# Adhesion energy from an elastic copper peel test

## Problem

An electroplated copper strip of width $b$ and thickness $h$ lies on a desmeared build-up film. A force of magnitude $P$ peels it steadily at the angle $\theta$.

(a) Find the energy release rate $G$ of an elastic strip with Young's modulus $E$.

(b) Find the peel force that belongs to a given adhesion energy $\Gamma$, and the result for a right angle without stretching.

(c) Show that the bent region adds nothing to the energy balance, and find the largest bending stress.

(d) Evaluate a model test at 90°.

## Premises and conventions

1. The substrate is rigid and at rest in the chosen frame. The bonded copper is flat and free of stress.
2. The copper is linearly elastic, and its strains are small. The dimensions $b$ and $h$ are those of the unstrained strip.
3. The strip is weightless, and peeling is quasi-static, so that kinetic energy is left out.
4. The grip exerts a force but no torque. It moves with the peel front, so that $P$ and $\theta$ stay constant.
5. The free arm is long: outside a bent region near the front it is straight. The bent region keeps its shape as the front advances.
6. Far from the front the arm can contract sideways, so its tension is uniaxial and governed by $E$.

The peel front stands at $x=a$, with bonded copper at $x>a$ and the free arm made from the material that lay at $0<x<a$. The $z$ axis points away from the substrate. The force is $P\mathbf n$ with

$$\mathbf n=-\cos\theta\,\hat{\mathbf x}+\sin\theta\,\hat{\mathbf z},\qquad 0\le\theta\le\pi .$$

Thus $\theta=0$ is a pull along the surface away from the bonded part, and $\theta=\pi$ folds the arm back over it.

$G$ is the energy released per unit of projected interface area $b\,da$; the roughness of the desmeared surface is not counted as extra area. $\Gamma$ is the energy per projected area consumed at the front. Steady quasi-static peeling requires $G=\Gamma$.

## Solution

### (a) Energy release rate

**Strain of the arm.** Since the arm is weightless, every cross-section transmits the same force $P\mathbf n$. In the straight part the arm is parallel to this force, so the tension is $P$ and the stress is $P/(bh)$. Hooke's law gives the strain

$$\varepsilon=\frac{P}{Ebh}.$$

**Displacement of the grip.** Let the bent region contain the unstrained length $\ell$, and let $\mathbf d$ be the vector from the front to its far end. By premise 5 both are constant. The grip is then at

$$\mathbf r=a\,\hat{\mathbf x}+\mathbf d+(1+\varepsilon)(a-\ell)\,\mathbf n .$$

When the front advances by $da$, the grip moves by

$$d\mathbf r=\left[\hat{\mathbf x}+(1+\varepsilon)\mathbf n\right]da .$$

**Work of the force.** With $\mathbf n\cdot\hat{\mathbf x}=-\cos\theta$ and $\mathbf n\cdot\mathbf n=1$,

$$dW=P\,\mathbf n\cdot d\mathbf r=P\,(1+\varepsilon-\cos\theta)\,da .$$

**Stored energy.** The bent region moves along unchanged, so its energy does not change. The net effect of the advance is that a length $da$ of unstressed bonded strip is replaced by a length $da$ of straight, stretched arm. The energy stored per unit of unstrained length is the integral of tension over strain:

$$\frac{dU}{da}=\int_0^{\varepsilon}Ebh\,\varepsilon'\,d\varepsilon'
=\frac12Ebh\,\varepsilon^2=\frac12P\varepsilon .$$

**Balance.** Work that is not stored is released at the front:

$$G\,b\,da=dW-dU
=P\left(1-\cos\theta+\varepsilon-\frac{\varepsilon}{2}\right)da .$$

Division by $b\,da$ and insertion of $\varepsilon$ give

$$\boxed{G=\frac Pb(1-\cos\theta)+\frac{P^2}{2b^2Eh}}$$

The second term is positive because stretching lets the force do the work $P\varepsilon$ per unit advance, while half of this amount is stored.

### (b) Peel force and the right-angle result

Write $f=P/b$ for the peel force per width. With $G=\Gamma$, the boxed result is a quadratic equation,

$$\frac{f^2}{2Eh}+f(1-\cos\theta)-\Gamma=0 .$$

For $\Gamma>0$ the product of its roots is negative, so one root is positive. It is

$$f=Eh\left[\sqrt{(1-\cos\theta)^2+\frac{2\Gamma}{Eh}}-(1-\cos\theta)\right].$$

At $\theta=0$ this becomes $f=\sqrt{2Eh\Gamma}$: a pull along the surface releases energy through stretching alone.

At $\theta=\pi/2$ the energy balance reads

$$\Gamma=f\left(1+\frac{f}{2Eh}\right)=f\left(1+\frac{\varepsilon}{2}\right).$$

The relative correction for stretching is therefore half the tensile strain of the arm. Solving for the force and multiplying numerator and denominator by $\sqrt{1+2\Gamma/(Eh)}+1$ gives

$$\frac f\Gamma=\frac{2}{1+\sqrt{1+2\Gamma/(Eh)}} .$$

As $\Gamma/(Eh)\to0$, the right side tends to 1. Hence

$$\boxed{\Gamma=\frac Pb\qquad(\theta=\pi/2,\ \text{no stretching})}$$

A force per width in N/m has the same numerical value as the energy per area in J/m².

### (c) The bent region and the elastic condition

**Equation of the bent arm.** For this part the strip is taken as inextensible, with bending stiffness $B$. Let $s$ be the distance along the arm from the front, and let $\varphi(s)$ be the angle of its tangent, measured like $\theta$. The tangent follows the flat bonded strip at the front, so $\varphi(0)=0$. Far away, $\varphi\to\theta$.

The bending moment is $M=B\,d\varphi/ds$. The forces on the two ends of an element $ds$ are $P\mathbf n$ and $-P\mathbf n$; their torque is $P\sin(\theta-\varphi)\,ds$. Torque balance gives

$$B\frac{d^2\varphi}{ds^2}+P\sin(\theta-\varphi)=0 .$$

With $\psi=\theta-\varphi$ and $\lambda=\sqrt{B/P}$, this becomes

$$\frac{d^2\psi}{ds^2}=\frac{\sin\psi}{\lambda^2}.$$

**First integral.** Multiply by $d\psi/ds$ and integrate. In the straight part both $\psi$ and $d\psi/ds$ vanish, which fixes the constant:

$$\frac12\left(\frac{d\psi}{ds}\right)^2=\frac{1-\cos\psi}{\lambda^2}
=\frac{2\sin^2(\psi/2)}{\lambda^2}.$$

Since $\psi$ decreases from $\theta$ to zero,

$$\frac{d\psi}{ds}=-\frac2\lambda\sin\frac\psi2 .$$

**Shape.** Differentiation of $\ln\tan(\psi/4)$ gives

$$\frac{d}{ds}\ln\tan\frac\psi4=\frac{1}{2\sin(\psi/2)}\frac{d\psi}{ds}=-\frac1\lambda .$$

For $\theta<\pi$ the solution is therefore

$$\tan\frac\psi4=\tan\frac\theta4\;e^{-s/\lambda}.$$

The deviation from the straight direction decays over the length $\lambda$, which gives premise 5 its meaning: the arm must be long compared with $\lambda$.

**Energy of the bend.** Replace the integration over $s$ by one over $\psi$:

$$U_\text{bend}=\int_0^\infty\frac B2\left(\frac{d\psi}{ds}\right)^2ds
=\frac B\lambda\int_0^\theta\sin\frac\psi2\,d\psi
=2\sqrt{PB}\left(1-\cos\frac\theta2\right).$$

Here $B/\lambda=\sqrt{PB}$ was used. The result does not contain $a$. At constant $P$ and $\theta$ the bend thus stores a constant energy and drops out of the balance in part (a).

**Largest bending stress.** The curvature has its largest magnitude at the front, because $\sin(\psi/2)$ increases with $\psi$ for $0\le\psi\le\pi$. With $\psi=\theta$, the first integral gives the root curvature

$$\kappa_0=\sqrt{\frac{2P(1-\cos\theta)}{B}} .$$

Let the wide strip bend into a cylindrical surface, with no transverse strain in bending. An isotropic material of Poisson ratio $\nu$ then has the bending modulus $E'=E/(1-\nu^2)$. The stiffness and the surface stress at the front are

$$B=\int_{-h/2}^{h/2}E'b\,\zeta^2\,d\zeta=\frac{E'bh^3}{12},\qquad
\sigma_\text{b}=\frac{E'h\kappa_0}{2},$$

where $\zeta$ is the distance from the middle plane. Elimination of $\kappa_0$ and $B$ gives

$$\sigma_\text{b}=\sqrt{\frac{6E'P(1-\cos\theta)}{bh}}=\sqrt{\frac{6E'\Gamma}{h}} .$$

The last form uses $\Gamma=f(1-\cos\theta)$ for the inextensible strip. At fixed $\Gamma$ the bending stress is independent of the peel angle. If the copper stays elastic up to a longitudinal stress $\sigma_\text{e}$, bending permits an elastic evaluation for

$$\Gamma<\frac{\sigma_\text{e}^2h}{6E'} .$$

The axial stress in the arm does not exceed $P/(bh)$. A sufficient condition for the combined stress is therefore $\sigma_\text{b}+P/(bh)<\sigma_\text{e}$.

### (d) Numerical illustration

A weakly bonded model coupon of electroplated copper on desmeared build-up film is peeled at 90°. The given data are:

| Quantity | Value |
|---|---:|
| strip width $b$ | 10 mm |
| copper thickness $h$ | 10 µm |
| steady force $P$, with the arm's weight subtracted | 6 mN |
| free arm length | 40 mm |

The elastic limit is assumed to be $\sigma_\text{e}=$ 300 MPa.

**Elastic moduli.** The film is assumed to have randomly oriented grains and the elastic constants of bulk fcc copper. The compiled room-temperature values by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The bulk modulus and the Voigt and Reuss bounds of the shear modulus are

$$\beta=\frac{1}{3}C_{11}+\frac{2}{3}C_{12},\qquad
\mu_\text{V}=\frac{1}{5}(C_{11}-C_{12})+\frac{3}{5}C_{44},$$

$$\mu_\text{R}=5\left(\frac{4}{C_{11}-C_{12}}+\frac{3}{C_{44}}\right)^{-1}.$$

The shear modulus of the model film is taken as $\mu=(\mu_\text{V}+\mu_\text{R})/2=$ 47.5 GPa. The isotropic relations

$$E=\frac{9\beta\mu}{3\beta+\mu},\qquad \nu=\frac{3\beta-2\mu}{2(3\beta+\mu)}$$

then give $E=$ 128 GPa, $\nu=$ 0.345 and $E'=$ 145 GPa.

**Check of the premises.** The decay length is $\lambda=$ 4.49 mm. At a distance from the front equal to the free arm length, the profile of part (c) deviates from the force direction by 2.2 × 10⁻⁴ rad.

The bending stress at the front is $\sigma_\text{b}=$ 228 MPa, and the axial stress is at most 0.060 MPa. Their sum lies below the assumed elastic limit, so the elastic evaluation is consistent. For this thickness, the bending condition permits adhesion energies up to 1.04 J/m².

**Adhesion energy.** The force per width is $P/b=$ 0.600 N/m. The tensile strain of the arm is 4.7 × 10⁻⁷, and stretching raises the energy by the fraction 2.3 × 10⁻⁷ of $P/b$. The full formula gives

$$\Gamma=\frac Pb+\frac{P^2}{2b^2Eh},$$

**$\Gamma=$ 0.600 J/m².**

**Effect of the angle.** If the true angle is $\pi/2+\delta$, then $1-\cos\theta=1+\sin\delta$. For $\delta=$ 0.02 rad the inferred energy rises by 0.0120 J/m². In this model test such a misalignment changes the result more than the stretching term does.

The peel angle $\theta$ is varied in the plot of the peel force per width, with $\Gamma=$ 0.600 J/m², $E=$ 128 GPa and $h=$ 10 µm held fixed. At large angles the curves with and without stretching coincide. Towards small angles the force without stretching keeps rising, while the full result levels off at $\sqrt{2Eh\Gamma}=$ 1240 N/m.

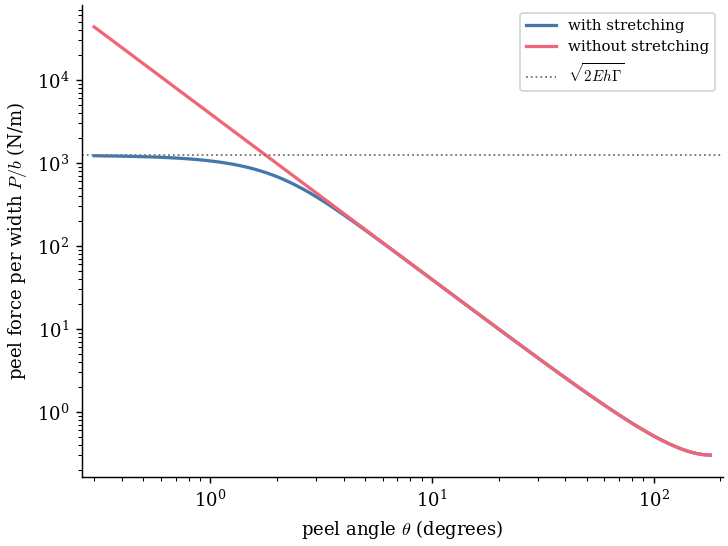

